# At what field does a perpendicular synthetic antiferromagnet spin-flop, and is there hysteresis?

**Question**

I am modelling a CoFeB/Ru/CoFeB stack as two equal, perpendicularly magnetized layers, coupled antiferromagnetically through the Ru, in a field along the film normal. At what field does the antiparallel state give way to the flopped state, in which both moments lean toward the field at equal angles? Is it the same field on the way up as on the way down? I would like a derivation that does not take the anisotropy to be much weaker than the coupling, that shows whether some other configuration can intervene, and that ends with numbers.

**Answer**

There are three fields: one at which the two energies cross, a higher one at which the antiparallel (collinear) state stops being a local minimum, and a lower one at which the flopped state does. All three follow from reducing the energy to a function of one variable, which is concave for fields up to saturation. In that range the concavity also rules out other stable configurations. Above saturation the parallel state, with both moments along the field, takes the place of the flopped one.

## 1. Premises and conventions

1. Each layer is uniformly magnetized along a unit vector, $\mathbf m_1$ or $\mathbf m_2$. The layers have the same saturation magnetization $M_s$, thickness $t$ and area $A$.
2. Each layer has a uniaxial anisotropy with its easy axis along the film normal $z$. The constant $K>0$ is the effective one, which includes the layer's own demagnetizing energy.
3. The whole interaction between the layers is an energy $J\,\mathbf m_1\cdot\mathbf m_2$ per unit area, with $J>0$.
4. The applied field $B=\mu_0H$ is uniform and along $z$. Reversing the field and both moments leaves the energy unchanged, so we take $B>0$.
5. A state is called stable if it is a local minimum of the energy, with states related by a rotation about $z$ counted as one. In a field sweep there is no thermal noise: the system follows its minimum until that minimum ceases to exist, and then relaxes into one that remains.

The energy $E$ is given by

$$\frac EA=J\,\mathbf m_1\cdot\mathbf m_2-Kt\,(m_{1z}^2+m_{2z}^2)-M_stB\,(m_{1z}+m_{2z}).$$

Divide by $M_st$, so that the reduced energy $e=E/(M_stA)$ is measured in tesla:

$$e=B_E\,\mathbf m_1\cdot\mathbf m_2-\frac{B_A}{2}(m_{1z}^2+m_{2z}^2)-B\,(m_{1z}+m_{2z}).\tag{1}$$

This defines the exchange field and the anisotropy field,

$$B_E=\frac{J}{M_st},\qquad B_A=\frac{2K}{M_s}.$$

In this convention $B_E$ is the field that one layer exerts on the other. Everything below follows from (1), so it holds for any two-sublattice antiferromagnet with that energy. The last premise is

$$0<B_A<B_E .$$

Two combinations recur, and both are positive:

$$P=2B_E+B_A,\qquad Q=2B_E-B_A,\qquad P-Q=2B_A .$$

## 2. Coordinates for an arbitrary configuration

The sum and the difference of two unit vectors are orthogonal, because $(\mathbf m_1+\mathbf m_2)\cdot(\mathbf m_1-\mathbf m_2)=1-1=0$. Any configuration can therefore be written as

$$\mathbf m_{1,2}=c\,\mathbf n\pm\sqrt{1-c^2}\;\mathbf w,\qquad 0\le c\le1,$$

with orthogonal unit vectors $\mathbf n$ and $\mathbf w$. Here $\mathbf n$ is the direction of the net moment, $c$ is its size as a fraction of saturation, and $\mathbf w$ is the direction of the Néel vector $\mathbf m_1-\mathbf m_2$. At $c=0$ the vector $\mathbf n$ may be chosen freely in the plane perpendicular to $\mathbf w$, and at $c=1$ the same holds with the roles exchanged.

Let $\vartheta$ be the angle between $\mathbf w$ and $z$, and define

$$x=\sin^2\vartheta=1-w_z^2,\qquad u=n_z .$$

Turning $\mathbf n$ about $\mathbf w$ through an angle $\chi$, counted from the position where $n_z$ is largest, gives $u=\sin\vartheta\cos\chi$. At fixed $x$ the variable $u$ thus covers the interval from $-\sqrt x$ to $\sqrt x$.

The three combinations that appear in (1) become

$$\mathbf m_1\cdot\mathbf m_2=2c^2-1,\qquad m_{1z}+m_{2z}=2cu,$$

$$m_{1z}^2+m_{2z}^2=2c^2u^2+2(1-c^2)(1-x).$$

The collinear state has $c=0$ and $x=0$, and its energy is $-B_E-B_A$ at every field. Measure energies from it by setting $f=e+B_E+B_A$. Inserting the three combinations and collecting powers of $c$ gives

$$f=B_Ax+\left[2B_E+B_A(1-x-u^2)\right]c^2-2Bcu.\tag{2}$$

Since $x\le1$ and $u^2\le1$, the square bracket is at least $Q$ and hence positive.

## 3. Reduction to one variable

Hold $x$ fixed and lower the energy with respect to $u$ and $c$. There are three cases.

- If $c>0$ and $u\le0$, then $\partial f/\partial c=2[\dots]c-2Bu$ is positive. The energy falls as $c$ is reduced to zero, so such a state is no minimum.
- If $c>0$ and $u>0$, then $\partial f/\partial u=-2B_Ac^2u-2Bc$ is negative. The energy falls until $u$ reaches its upper bound $\sqrt x$.
- If $c=0$, the direction $\mathbf n$ is free, and we may choose it so that $u=\sqrt x$.

Every local minimum, and also the lowest state at each $x$, can therefore be described with $u=\sqrt x$. This is the position $\chi=0$, in which the two moments and the $z$ axis lie in one plane. Equation (2) becomes

$$f=B_Ax+D(x)\,c^2-2Bc\sqrt x,\qquad D(x)=P-2B_Ax,\tag{3}$$

where $D$ falls from $P$ at $x=0$ to $Q$ at $x=1$. Completing the square in $c$ gives

$$f=B_Ax-\frac{B^2x}{D}+D\left(c-\frac{B\sqrt x}{D}\right)^2 .$$

The best value of $c$ is

$$c_0(x)=\frac{B\sqrt x}{D(x)},\tag{4}$$

provided that this does not exceed 1. The function $c_0$ rises monotonically from 0 to $B/Q$, so the proviso is met for all $x$ when $B\le Q$. Take $B\le Q$ for now; section 6 treats higher fields. The lowest energy at given $x$ is then

$$g(x)=B_Ax-\frac{B^2x}{P-2B_Ax}.\tag{5}$$

The states with $u=\sqrt x$ and $c=c_0(x)$ form a continuous valley in configuration space. Every configuration obeys $f\ge g(x)$, with equality along the valley.

## 4. The stable states lie at the ends of the valley

Differentiate (5). The quotient rule gives $\mathrm d(x/D)/\mathrm dx=(D+2B_Ax)/D^2=P/D^2$, and so

$$g'(x)=B_A-\frac{B^2P}{D(x)^2},\qquad g''(x)=-\frac{4B_AB^2P}{D(x)^3}<0.\tag{6}$$

The function $g$ is strictly concave, so it has no local minimum inside the interval $0<x<1$. A local minimum of the full energy has to lie in the valley, by section 3, and has to be a minimum along it. Two candidates are left.

**The collinear state, $x=0$.** Here $c_0=0$, and the moments point along $+z$ and $-z$. The net moment vanishes and $g(0)=0$. This state has two versions of equal energy, according to which layer points up.

**The flopped state, $x=1$.** Here $u=1$, so the net moment is along the field and the Néel vector lies in the film plane. Both moments make the same angle $\theta$ with $z$, and their in-plane components are opposite. Equations (4) and (5) give

$$\cos\theta=c=\frac BQ,\qquad g(1)=B_A-\frac{B^2}{Q}.\tag{7}$$

The net moment grows linearly with the field and saturates at $B=Q$, where the two moments become parallel.

Conversely, an end point that is a local minimum of $g$ is stable against small displacements of both moments in any direction. A configuration close to the collinear state has $x$ close to 0. A configuration close to the flopped state has $u$ close to 1, and hence $x\ge u^2$ close to 1. In both cases $f\ge g(x)$ shows that its energy is at least that of the end point.

## 5. The three fields

**Energy crossing.** The two states have equal energy when $g(1)=g(0)=0$. By (7) this happens at $B^2=B_AQ$, that is, at

$$\boxed{B_{\rm sf}=\sqrt{B_A(2B_E-B_A)}}\tag{8}$$

Below this field the collinear state is the lower one, and above it the flopped state is. The crossing lies below saturation if $B_AQ<Q^2$, which is $B_A<Q$, which in turn is the premise $B_A<B_E$. At the crossing the net moment of the lowest state jumps from 0 to $B_{\rm sf}/Q=\sqrt{B_A/Q}$ of saturation, so the transition is of first order.

**Upper limit of the collinear state.** The end $x=0$ is a minimum when $g$ rises away from it:

$$g'(0)=B_A-\frac{B^2}{P}>0 .$$

If this slope is zero or negative, concavity makes $g$ fall and the state is unstable. The collinear state is therefore stable for $B<B_\uparrow$, with

$$\boxed{B_\uparrow=\sqrt{B_A(2B_E+B_A)}}\tag{9}$$

**Lower limit of the flopped state.** The end $x=1$ is a minimum when $g$ falls toward it:

$$g'(1)=B_A-\frac{B^2P}{Q^2}<0 .$$

If this slope is zero or positive, concavity makes $g$ lower just inside the interval. The flopped state is therefore stable for $B>B_\downarrow$, with

$$\boxed{B_\downarrow=(2B_E-B_A)\sqrt{\frac{B_A}{2B_E+B_A}}}\tag{10}$$

**Order of the fields.** Dividing (9) and (10) by (8) gives

$$\frac{B_\uparrow}{B_{\rm sf}}=\sqrt{\frac PQ},\qquad \frac{B_\downarrow}{B_{\rm sf}}=\sqrt{\frac QP}.$$

Since $P>Q$, it follows that $B_\downarrow<B_{\rm sf}<B_\uparrow$. The crossing field is the geometric mean of the two stability limits, $B_{\rm sf}^2=B_\uparrow B_\downarrow$.

## 6. Fields above saturation

The derivation of (9) used $B\le Q$, whereas $B_\uparrow$ can exceed $Q$. So let $B>Q$. Then $c_0(x)$ reaches 1 at a single point $x_s$ between 0 and 1. For $x<x_s$, equations (5) and (6) hold unchanged. For $x\ge x_s$ the best allowed value is $c=1$, and (3) gives

$$g(x)=P-B_Ax-2B\sqrt x ,$$

which decreases strictly up to $x=1$.

The function $g$ is thus concave on the first stretch and decreasing on the second, and again it has no interior minimum. Near $x=0$ it has the same form as before, so the limit (9) holds whether it lies above or below $Q$.

The end $x=1$ is now the parallel state, with both moments along the field, and it is a local minimum. Its energy is $g(1)=2(B_E-B)$. This is negative because $B>Q>B_E$, so the parallel state is the lowest one. As the field rises, the lowest state is therefore collinear up to $B_{\rm sf}$, flopped from there to $Q$, and parallel beyond.

## 7. The hysteresis window

Apply the sweep rule of premise 5. On the way up, the collinear state survives past $B_{\rm sf}$ and disappears at $B_\uparrow$. The one remaining minimum is the end $x=1$, so the system jumps there. Whether it lands in the flopped or the parallel state is decided by the sign of

$$Q^2-B_\uparrow^2=2B_E\,(2B_E-3B_A).$$

For $B_A<\tfrac23B_E$ it lands in the flopped state, with $c=B_\uparrow/Q$. For $\tfrac23B_E\le B_A<B_E$ it lands directly in the parallel state.

On the way down, the parallel state opens continuously into the flopped state at $B=Q$. The flopped state survives past $B_{\rm sf}$ and disappears at $B_\downarrow$, where its net moment is $c=\sqrt{B_A/P}$. The system then falls into a collinear state. Equation (1) is symmetric under exchange of the layers, so the energy favours neither version, and a bit stored as the sign of $w_z$ is no longer protected once the field has passed $B_\uparrow$.

The two branches of the loop differ between $B_\downarrow$ and $B_\uparrow$. Writing $B_\uparrow=P\sqrt{B_A/P}$ and $B_\downarrow=Q\sqrt{B_A/P}$, and using $P-Q=2B_A$, gives the width of this window:

$$\Delta B=B_\uparrow-B_\downarrow=2B_A\sqrt{\frac{B_A}{2B_E+B_A}},\qquad \frac{\Delta B}{B_{\rm sf}}=\frac{2B_A}{\sqrt{4B_E^2-B_A^2}}.\tag{11}$$

In the limit $B_A/B_E\to0$, the ratio of each of the three fields to $\sqrt{2B_AB_E}$ tends to 1, and the relative width vanishes as $B_A/B_E$.

## 8. The barrier inside the window

Let $B_\downarrow<B<B_\uparrow$ and $B\le Q$. The slope $g'$ is positive at $x=0$ and negative at $x=1$, so $g$ has one maximum, at a point $x_*$ between them.

A continuous path from the collinear to the flopped state contains a configuration with $x=x_*$. This includes paths through $c=1$, where the freedom in $\mathbf w$ lets $x$ take a whole interval of values, so that none is skipped. Because $f\ge g(x)$, the path climbs at least to $g(x_*)$. The valley climbs no higher than that, so $g(x_*)$ is the top of the lowest barrier.

Setting $g'=0$ in (6), with $B_\uparrow^2=B_AP$, gives

$$D(x_*)=\frac{PB}{B_\uparrow},\qquad x_*=\frac{P}{2B_A}\left(1-\frac{B}{B_\uparrow}\right).$$

At this point $B^2/D=B_AB/B_\uparrow$, so (5) yields $g(x_*)=B_Ax_*(1-B/B_\uparrow)$. The barrier seen from the collinear state is therefore

$$\Delta_{\rm col}=g(x_*)=\frac{(B_\uparrow-B)^2}{2B_A}.\tag{12}$$

For the barrier seen from the flopped state, subtract $g(1)$ as given by (7) and use $Q+2B_A=P$:

$$\Delta_{\rm fl}=\frac{PB^2}{2B_AQ}-\frac{BB_\uparrow}{B_A}+\frac Q2=\frac{P\,(B-B_\downarrow)^2}{2B_AQ}.\tag{13}$$

The last step uses $B_\downarrow=QB_\uparrow/P$. Each barrier vanishes quadratically at the stability limit of its own state. At the crossing field the two are equal:

$$\Delta_{\rm col}=\Delta_{\rm fl}=\tfrac12\left(\sqrt P-\sqrt Q\right)^2=2B_E-\sqrt{4B_E^2-B_A^2}.$$

Multiplying a reduced barrier by $M_stA$ turns it into an energy.

## 9. Numbers for a model CoFeB/Ru/CoFeB stack

Take the following assumed parameters, so that the results are those of the model: $M_s=$ 10⁶ A/m and $t=$ 1 nm for each CoFeB layer, $K=$ 10⁵ J/m³, and a coupling across the Ru of $J=$ 0.5 mJ/m². For the barriers, assume a disc of diameter 50 nm, and express the energies in units of $k_BT$ at $T=$ 300 K.

The exchange field is $B_E=$ 0.500 T and the anisotropy field is $B_A=$ 0.200 T. Their ratio $B_A/B_E=$ 0.40 is below $2/3$, so the upward jump ends in the flopped state. Equations (7) to (10), (12) and (13) give:

| Field | Value (T) | Net moment $c$ of flopped state | Angle $\theta$ (degrees) | Barrier from collinear state ($k_BT$) | Barrier from flopped state ($k_BT$) |
|---|---|---|---|---|---|
| $B_\downarrow$ | 0.327 | 0.408 | 65.9 | 31.6 | 0 |
| $B_{\rm sf}$ | 0.400 | 0.500 | 60.0 | 9.58 | 9.58 |
| $B_\uparrow$ | 0.490 | 0.612 | 52.2 | 0 | 47.4 |

On the way up, the net moment stays zero until 0.490 T, jumps to 0.612 of saturation, and then rises linearly to saturation at $Q=$ 0.800 T. On the way down it follows the same straight line to 0.327 T, where it drops from 0.408 of saturation to zero. The energies cross at 0.400 T, and by (11) the hysteresis window around that field is 0.163 T wide, which is 40.8 % of $B_{\rm sf}$.

A single loop opens between the jump up at $B_\uparrow$ and the drop at $B_\downarrow$ when the net moment $c$ is plotted against rising and falling field, here for $B_E=$ 0.500 T and $B_A=$ 0.200 T. The marked crossing field $B_{\rm sf}$ lies inside the loop, and neither branch jumps there, because a barrier still separates the two states. Above the loop both branches follow the line $c=B/Q$ until it reaches saturation at 0.800 T.

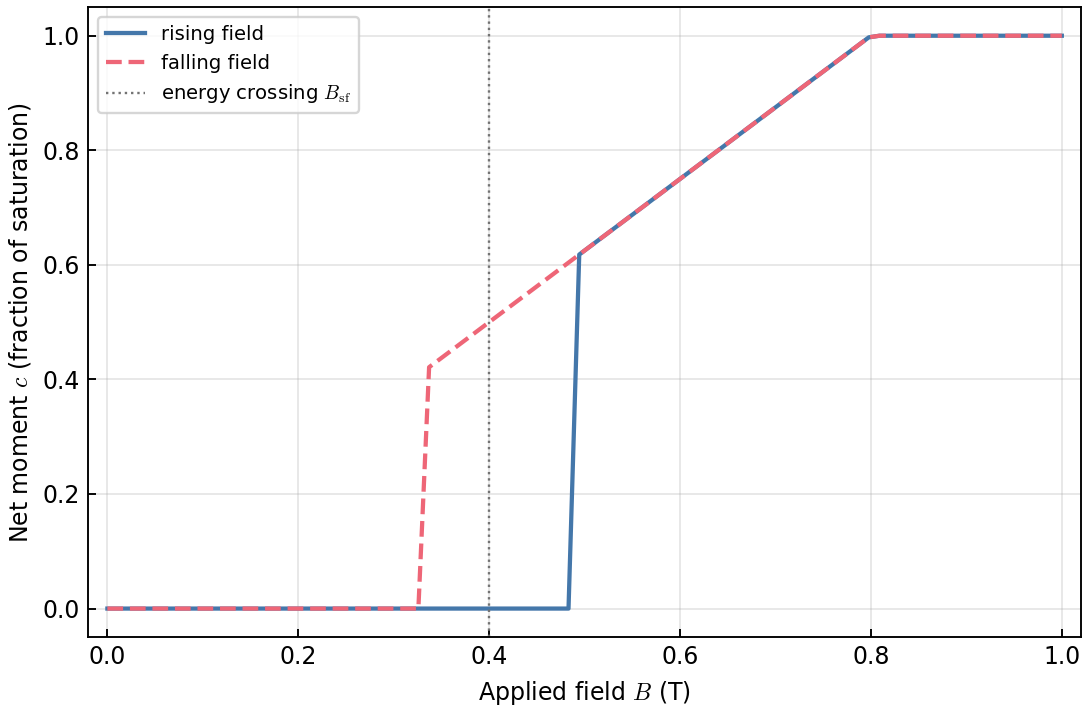

